# Four kinds of encounter that give the Boersch slope

Dear colleague,

The initial growth of the energy spread in your dispenser-cathode beam can be computed from four kinds of two-electron encounter. The statement to be reproduced is

$$\frac{d\sigma_E^2}{dz}=\frac{j e^3\ln C}{8\sqrt{\pi}\,\varepsilon_0^2}\sqrt{\frac{m}{k_BT_\perp}} .$$

Below I build the finite model, solve it, and set it beside the average over all encounters.

## Premises and conventions

The beam is uniform and nonrelativistic, and it drifts along $z$ with speed $v_0$. The charge $e$ and the current density $j=nev_0$ are taken positive, and $n$ is the electron density. Velocities $v_x,v_y,v_z$ are measured in the frame that moves with the beam. The transverse velocities are Maxwellian, $\langle v_x^2\rangle=\langle v_y^2\rangle=k_BT_\perp/m$, and the longitudinal temperature is defined by $k_BT_\parallel=m\langle v_z^2\rangle$. The initial slope is taken at $T_\parallel/T_\perp\to0$.

The energy deviation is taken to first order in the moving-frame velocities, $\delta E=mv_0v_z$. Hence

$$\sigma_E^2=m^2v_0^2\langle v_z^2\rangle,\qquad \frac{d\sigma_E^2}{dz}=m^2v_0\,\frac{d\langle v_z^2\rangle}{dt}.$$

Encounters are binary, independent and weak. Their impact parameters $b$ lie between $b_{\min}$ and $b_{\max}$, the same limits for all relative speeds, and $\ln C=\ln(b_{\max}/b_{\min})$.

For your beam the cathode temperature is 1300 K and the voltage $U$ is 5 kV. I assume a current density of 1 A/cm² and a drift length of 20 mm. I also take planar acceleration, which leaves the transverse velocities unchanged, so $T_\perp$ is the cathode temperature.

An ideal thermionic emitter supplies normal energies $w$ with probability density $e^{-w/k_BT_\perp}/(k_BT_\perp)$. Their variance is $(k_BT_\perp)^2$, and adding the same energy $eU$ to every electron leaves it unchanged. With $mv_0^2=2eU$ the starting ratio is therefore

$$\frac{T_\parallel}{T_\perp}=\frac{k_BT_\perp}{2eU},$$

which is 1.12 × 10⁻⁵ here. The premise $T_\parallel\ll T_\perp$ thus follows from the acceleration.

## One encounter

Let two electrons pass with relative velocity $\mathbf u$ in the transverse plane. Write $\kappa=e^2/(4\pi\varepsilon_0)$. Along the undeflected path the impulse perpendicular to $\mathbf u$ is

$$\int_{-\infty}^{\infty}\frac{\kappa b\,dt}{(b^2+u^2t^2)^{3/2}}=\frac{2\kappa}{bu}.$$

The two electrons receive opposite impulses, so each changes its velocity by

$$q=\frac{2\kappa}{mbu}$$

and the relative velocity gains a perpendicular component $2q$. I let the component along the old $\mathbf u$ shrink to $\sqrt{u^2-4q^2}$. The relative speed is then conserved, and so are the momentum and the kinetic energy of the pair. This requires $2q<u$.

If the impulse points along $z$, the electrons leave with $v_z=+q$ and $v_z=-q$. Together they hold the longitudinal energy $mq^2$, which was taken from their transverse motion. In the laboratory frame their energies have moved apart by $\pm mv_0q$. The factor $v_0$ turns a small velocity kick into a large energy kick, while the first-order energy changes of the two partners cancel.

## The finite model

**Two impulse directions.** In the plane perpendicular to $\mathbf u$, the impulse points along $z$ with probability 1/2 and sideways with probability 1/2. This reproduces the isotropic second moment of a random azimuth. One direction cannot do so, because its second-moment matrix has rank one and the isotropic matrix has rank two. The mean kick vanishes since the partners receive opposite signs.

**One ring.** All encounters have the impact parameter $b_0$ and the total cross-section $A$, where

$$A=\pi(b_{\max}^2-b_{\min}^2),\qquad b_0^2=\frac{b_{\max}^2-b_{\min}^2}{2\ln C}.$$

It follows that $A/b_0^2=2\pi\ln C$. The ring keeps both the full target area and the logarithm.

**Two relative speeds.** The difference of two independent Maxwellian velocities has variance $2k_BT_\perp/m$ in each transverse direction. Put $s=\sqrt{2k_BT_\perp/m}$ and $x=u/s$. The probability density of $x$ is $x e^{-x^2/2}$, and with $g=\sqrt{\pi/2}$ its averages are

$$\langle x^{-1}\rangle=g,\qquad \langle x\rangle=g,\qquad \langle x^2\rangle=2 .$$

I ask for two speeds $x_1<x_2$, with probabilities $p_1+p_2=1$, that have the same three averages. Let both be roots of $x^2-\alpha x+\beta=0$. Multiplying this equation by $p_i/x_i$ and summing, and then multiplying by $p_i$ and summing, gives

$$g-\alpha+\beta g=0,\qquad 2-\alpha g+\beta=0 .$$

The solution is

$$\alpha=\frac{\sqrt{2\pi}}{\pi-2},\qquad \beta=\frac{4-\pi}{\pi-2},\qquad x_{1,2}=\frac{\alpha\mp\sqrt{\alpha^2-4\beta}}{2},$$

and the average $\langle x\rangle=g$ fixes the probabilities,

$$p_2=\frac{g-x_1}{x_2-x_1},\qquad p_1=1-p_2 .$$

Numerically, $x_1$ = 0.4245 with $p_1$ = 0.3846, and $x_2$ = 1.771 with $p_2$ = 0.6154.

Each average has a physical role: $\langle x^2\rangle$ keeps the temperature, $\langle x\rangle$ keeps the total encounter rate $nA\langle u\rangle$, and $\langle x^{-1}\rangle$ sets the heating. A single speed with the right temperature would have $x=\sqrt2$ and $1/x=1/\sqrt2$ in place of $g$. Its slope would be too small by the factor $1/\sqrt\pi$. Two is therefore the smallest number of speeds that keeps both the temperature and the slope.

## Solution in closed form

A given electron meets partners of relative speed $u_i=x_is$ at the rate $np_iu_iA$. Half of these encounters kick it along $z$. At the start all $v_z$ vanish, so each such kick adds $q_i^2$ to $v_z^2$, and

$$\frac{d\langle v_z^2\rangle}{dt}=\sum_{i=1}^{2}\frac{np_iu_iA}{2}\left(\frac{2\kappa}{mb_0u_i}\right)^2=\frac{2n\kappa^2}{m^2}\,\frac{A}{b_0^2}\sum_{i=1}^{2}\frac{p_i}{u_i}.$$

Now insert $A/b_0^2=2\pi\ln C$ and

$$\sum_i\frac{p_i}{u_i}=\frac{g}{s}=\frac{\sqrt\pi}{2}\sqrt{\frac{m}{k_BT_\perp}} .$$

The rate becomes

$$\frac{d\langle v_z^2\rangle}{dt}=\frac{4\pi n\kappa^2\ln C}{m^2}\,\frac{\sqrt\pi}{2}\sqrt{\frac{m}{k_BT_\perp}}=\frac{ne^4\ln C}{8\sqrt\pi\,\varepsilon_0^2m^2}\sqrt{\frac{m}{k_BT_\perp}} .$$

Multiplication by $m^2v_0$ and the substitution $nev_0=j$ give the slope stated at the head of this letter.

## The same slope from all encounters

For the full set of encounters, let $\phi$ be the angle between the impulse and the $z$ axis. The area element is $b\,db\,d\phi$, and the longitudinal kick is $q\cos\phi$. The initial rate is

$$\frac{d\langle v_z^2\rangle}{dt}=n\left\langle u\int_{b_{\min}}^{b_{\max}}\!\!b\,db\int_0^{2\pi}\!d\phi\left(\frac{2\kappa}{mbu}\right)^2\cos^2\phi\right\rangle=\frac{4n\kappa^2}{m^2}\;\pi\,\ln C\,\left\langle\frac1u\right\rangle .$$

The Maxwellian average is

$$\left\langle\frac1u\right\rangle=\frac1{s^2}\int_0^\infty e^{-(u/s)^2/2}\,du=\frac{\sqrt\pi}{2}\sqrt{\frac{m}{k_BT_\perp}} .$$

The comparison can be made factor by factor:

| Factor in the slope | All encounters | Finite model |
|---|---|---|
| Share of squared kick along $z$ | average of $\cos^2\phi$ = 1/2 | one of two directions = 1/2 |
| Cross-section weighted with $1/b^2$ | $\int 2\pi\,db/b=2\pi\ln C$ | $A/b_0^2=2\pi\ln C$ |
| Average of $s/u$ | $\sqrt{\pi/2}$ | $p_1/x_1+p_2/x_2=\sqrt{\pi/2}$ |

The agreement is an identity for all $j$, $T_\perp$ and cutoffs for which the premises hold. It concerns the initial slope; the model does not claim the same full distribution of kicks.

## Numbers for the beam

The cutoffs are assumed rules of the model. For the upper one I take $b_{\max}=n^{-1/3}$. For the lower one I take $b_{\min}=\kappa/(k_BT_\perp)$, at which the formula gives $2q=u$ for the root-mean-square relative speed $2\sqrt{k_BT_\perp/m}$. The resulting quantities are:

| Quantity | Value |
|---|---|
| Beam speed $v_0$ | 4.19 × 10⁷ m/s |
| Electron density $n$ | 1.49 × 10¹⁵ m⁻³ |
| $b_{\min}$ | 12.9 nm |
| $b_{\max}$ | 8.76 µm |
| $\ln C$ | 6.52 |
| Ring radius $b_0$ | 2.42 µm |

For the slow pair the ratio $2q/u$ is 0.0588, and for the fast pair it is 0.00338. Both are below one tenth, so the chosen encounters are weak. The four kinds of encounter then contribute as follows, per electron:

| Encounter | Number per metre of flight | Energy kick (± eV) | Contribution to slope (eV²/m) |
|---|---|---|---|
| Slow, along $z$ | 139 | 0.591 | 48.4 |
| Slow, sideways | 139 | 0 | 0 |
| Fast, along $z$ | 925 | 0.142 | 18.6 |
| Fast, sideways | 925 | 0 | 0 |

The sum is 66.99 eV²/m. The general formula gives 66.99 eV²/m.

The slow pairs supply 13.0 % of the encounters and 72.3 % of the growth. The reason is visible in the sum: the encounter rate carries a factor $u$, the squared kick carries $1/u^2$, and the product favours small $u$.

If the initial slope is held constant over the drift length $L$, the variances of source and collisions add:

$$\sigma_E(L)=\sqrt{(k_BT_\perp)^2+L\,\frac{d\sigma_E^2}{dz}} .$$

After 20 mm this gives a root-mean-square spread of 1.16 eV, compared with 0.112 eV from the source alone. The ratio $T_\parallel/T_\perp=\sigma_E^2/(2eUk_BT_\perp)$ has then reached 0.00121. It is still below one hundredth, so the flattened velocity distribution assumed for the slope persists over this length.

## What to vary on the column

At fixed $j$, $T_\perp$ and $\ln C$, the voltage cancels from the slope. The energy kick squared contributes $v_0^2$, the time spent per unit length contributes $1/v_0$, and the density at fixed $j$ contributes another $1/v_0$.

At fixed voltage and temperature, a fourfold current density raises the slope by slightly less than four, because $b_{\max}$ shrinks with the spacing of the electrons:

$$\frac{(d\sigma_E^2/dz)_{4j}}{(d\sigma_E^2/dz)_{j}}=4\left(1-\frac{\ln4}{3\ln C}\right).$$

For the present parameters the factor is 3.72. In the collisional part of the spread, which is the square root of the added variance, this is a factor of 1.93 at the same drift length.

The fourfold increase in current density is carried through to the total spread $\sigma_E(L)$ in the figure, which compares 1 and 4 A/cm² at 5 kV and 1300 K, with the initial slope held constant along the drift. Both curves start at the source spread and rise steeply at first, then ever more slowly. At 20 mm they reach 1.16 and 2.23 eV, so the fourfold current has not quite doubled the spread.

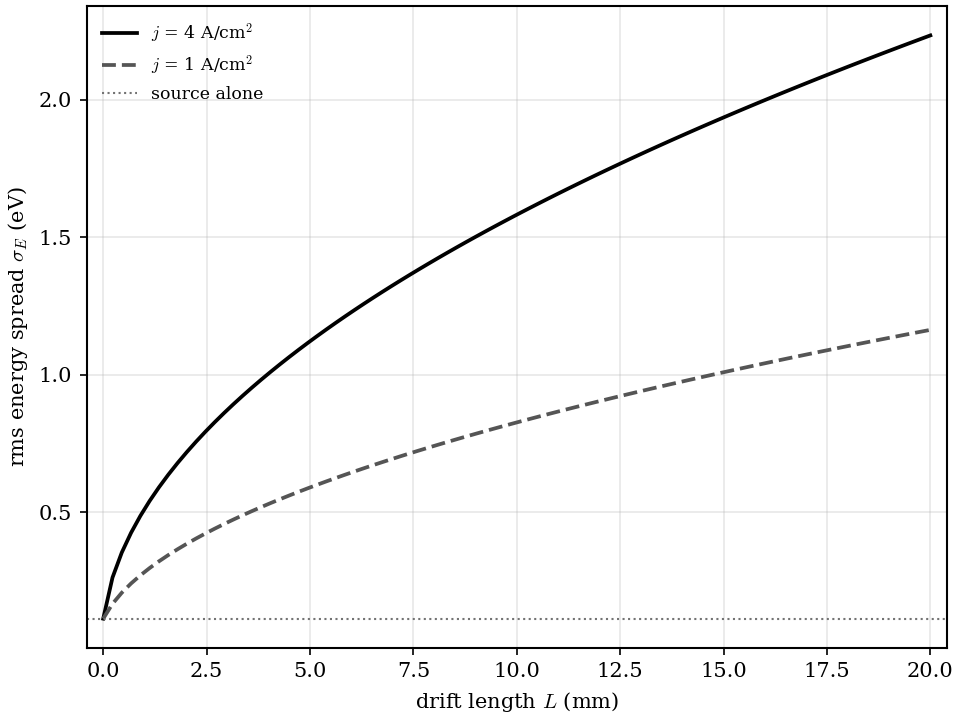

